Doubling the current of a pulsed Peltier film: what happens to the deepest cooling?

LECTURER: A thin-film superlattice cooler starts at one temperature T throughout. At t = 0 a current density J is switched on and held for about a microsecond. The cold end has no mass, no contact resistance and no outside heat load. The coordinate x runs from the cold end into the film. S is the magnitude of the Seebeck coefficient relative to the contact metal, k the thermal conductivity, C the heat capacity per volume and ρ the resistivity, all constant. J is positive in the direction that cools. The far face sits on a heat sink at T.

Question: how do the greatest depression of the cold end and its time respond to each of these changes, made one at a time?

(a) J is doubled and the pulse runs to its new best moment.
(b) J is doubled, but the cold end is read at the old best moment.
(c) k is halved.
(d) C is doubled.
(e) The start temperature is raised from 300 K to 330 K.
(f) J is lowered and held until the film reaches a steady state.

STUDENT: For (a) I say twice the current, twice the cooling. Or less than that, because of Joule heat.

LECTURER: Write down both contributions first. For small excursions the Peltier heat flux leaving the film is q = SJT. While diffusion stays inside the film, the film acts as a half space. Heat q da per area, removed from its face a time a ago, has lowered the face by q da/√(πkCa). Adding all ages from 0 to t gives the Peltier drop 2q√(t/(πkC)). Joule heat is released evenly, so it warms the whole half space by J²ρt/C. The depression is

D(t) = 2SJT √(t/(πkC)) − J²ρt/C.

STUDENT: The second term has J², so a larger current must eventually do harm.

LECTURER: At a fixed time, yes. At its own best time, look again: the first term contains J√t and the second contains (J√t)². Double J and wait a quarter as long, and both terms have their old values. The curve is squeezed in time and keeps its height. So for (a) the depth stays the same and the time falls to a quarter.

STUDENT: Then in (b) I lose a little, because I read too late.

LECTURER: Count it. D is a straight line minus a parabola in the variable J√t. At the top of such a curve, the parabola has taken back half of the line. Call the greatest depression D*. The Peltier drop is then 2D* and the Joule warming is D*. With J doubled at the old time, the drop becomes 4D* and the warming becomes 4D*.

STUDENT: So nothing is left?

LECTURER: The cold end is back at its start temperature, and after that moment it is warmer than at the start.

STUDENT: Now (c). A poor conductor delivers less heat to the cold end, where the heat is pumped away. Less heat to pump should mean less cooling.

LECTURER: The current and T set the pumped flux, not k. If the film conducts poorly, a steeper temperature gradient is needed to supply the same flux, so the cold end must fall further. The Joule warming does not contain k. A stronger drop against the same warming gives a deeper and later minimum.

STUDENT: For (d) the film holds more heat per degree. That must make the cooling shallower.

LECTURER: It slows the Joule warming too. C enters the first term through √(t/C) and the second through t/C. Doubling C therefore stretches the time axis by two and leaves the depth alone. Your objection holds for a reading at the old moment: the cold end is then still on its way down.

STUDENT: And (e)? A warmer start gives more Peltier heat per ampere.

LECTURER: Yes, with the same Joule heat if ρ is held fixed. So the minimum is deeper and comes later. Now put sizes to these signs. Set dD/dt = 0:

SJT/√(πkCt) = J²ρ/C, hence t* = S²T²C/(πkρ²J²).

Inserting this into D, with Z = S²/(kρ), gives

D* = 2S²T²/(πkρ) − S²T²/(πkρ) = ZT²/π.

The current has cancelled. For any other moment or current, let r be the ratio of J√t to its value at the peak. Then

D/D* = 2r − r².

STUDENT: Give me numbers for one film.

LECTURER: Take a model film with these assumed parameters: S = 1.5 × 10⁻⁴ V/K, k = 4 W/(m K), C = 1.7 × 10⁶ J/(m³ K) and ρ = 2 × 10⁻⁵ Ω m. The film is 12 µm thick, T = 300 K and J = 8 × 10⁴ A/cm². Then Z = 2.81 × 10⁻⁴ 1/K. The peak depression is D* = 8.06 K at t* = 1.07 µs. The results for changes (a) to (e) are:

(a) J doubled, own best time: factor 1 in depth, 1/4 in time. Depth 8.06 K at 0.268 µs.

(b) J doubled, old time: r = 2, so D/D* = 4 − 4 = 0. Depth 0 K at 1.07 µs.

(c) k halved: factor 2 in depth and 2 in time. Depth 16.1 K at 2.14 µs.

(d) C doubled: factor 1 in depth, 2 in time. Depth 8.06 K at 2.14 µs. At the old time r = 1/√2, so D/D* = √2 − 1/2 and the depression is 7.37 K.

(e) Start at 330 K: factor 1.21 in both depth and time. Depth 9.75 K at 1.29 µs.

The plot below returns to (a) and (b): it shows D(t) for the model film at the reference current of 8 × 10⁴ A/cm², at one and a half times that current and at twice that current, with T = 300 K and all other parameters fixed. The three peaks have the same height and come sooner as J rises. At the old best time, the curve for the doubled current is just crossing zero.

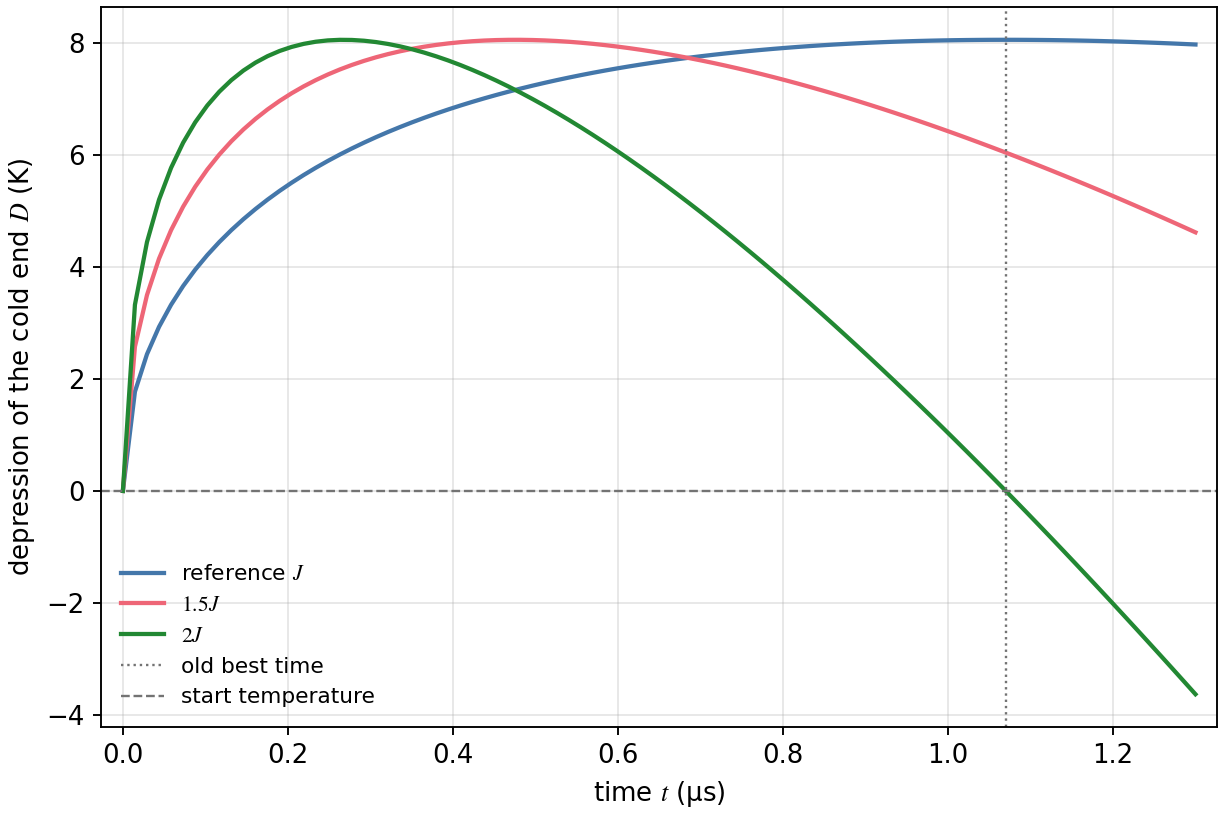

STUDENT: I don't trust the half space. Your film has a far face.

LECTURER: Let ℓ = √(kt*/C) be the diffusion length at the peak. Inserting t* gives

ℓ = ST/(√π ρJ),

in which k and C have dropped out. For the reference pulse ℓ = 1.59 µm. Now keep the far face at x = L and hold it at T. The temperature profile can be expanded in cos(mx/L) with m = (n + ½)π and n = 0, 1, 2, … These functions have zero slope at the cold end and vanish at the sink. Each decays as exp(−m²kt/(CL²)) towards the steady profile. With ε = ℓ/L, the depression at t* is

D_L/D* = (√π/ε)(1 − P) − (1/ε²)(½ − Q),
P = Σ 2 exp(−m²ε²)/m²,
Q = Σ 2(−1)ⁿ exp(−m²ε²)/m³.

For the reference pulse this ratio is 1.0000. For change (e), where ℓ is larger by the factor 1.10, it is 1.0000. At their own peaks, (c) and (d) have the same ℓ as the reference pulse, and (a) has half of it.

STUDENT: One more complaint. The cold end cools, so its Peltier heat falls below SJT. Doesn't that spoil the independence of current?

LECTURER: It changes the depth, not the independence. Let the flux follow the actual cold-end temperature T_c, so that it is SJT_c. Without Joule heat, the half-space solution for a surface loss proportional to surface temperature is

T_c = T g(y), with g(y) = exp(y²) erfc(y) and y = SJ√(t/(kC)).

Joule heat adds a uniform layer of temperature J²ρ dt′/C in each interval dt′. Each layer decays by the same function g from the moment it is added. Summing the layers gives

T_c = T g(y) + [g(y) − 1 + 2y/√π]/Z.

J and t enter through y alone, hence through J√t alone. The lowest T_c is therefore still independent of current. For the model film the depression becomes 7.69 K instead of 8.06 K: the weaker pumping makes it shallower. The value ZT²/π belongs to the premise D* ≪ T, that is, ZT/π ≪ 1. Here ZT/π = 0.0269.

STUDENT: Then (f) should be easy. Depth doesn't depend on current, so a low current gives the same depth, later.

LECTURER: Check ℓ before you use that. It grows as 1/J. A steady state means that the sink has taken part, so the half-space premise is gone. Reason from the balance instead. In steady state the Peltier drop is again linear in J and the Joule warming quadratic. At the best current, Joule heat again takes back half of the drop. What remains is to compare the drops.

STUDENT: Compare them with what?

LECTURER: With a film thick enough to act as a half space, at the same current. The steady flux q gives a Peltier drop qL/k across the film. Joule heat released between the cold end and x reduces the gradient at x to (q − J²ρx)/k. Integrating from 0 to L gives

D_s = SJTL/k − J²ρL²/(2k).

Its maximum lies at J_s = ST/(ρL). At this current the thick film has ℓ = L/√π at its peak, so its Peltier drop is 2qℓ/(√π k) = 2qL/(πk). That is smaller than qL/k. So the steady cooling must be deeper.

STUDENT: By how much?

LECTURER: Insert J_s:

D_s = S²T²/(kρ) − S²T²/(2kρ) = ZT²/2.

The ratio to the transient peak is π/2. For the model film, J_s = 18750 A/cm² and D_s = 12.7 K, against 8.06 K for the pulse.

STUDENT: So a pulse from an isothermal start is worse than patience?

LECTURER: In depth, for this model and for small excursions, yes: it reaches 2/π of the best steady depression. In return, its moment can be set by the current. Doubling J brings the same ZT²/π four times sooner.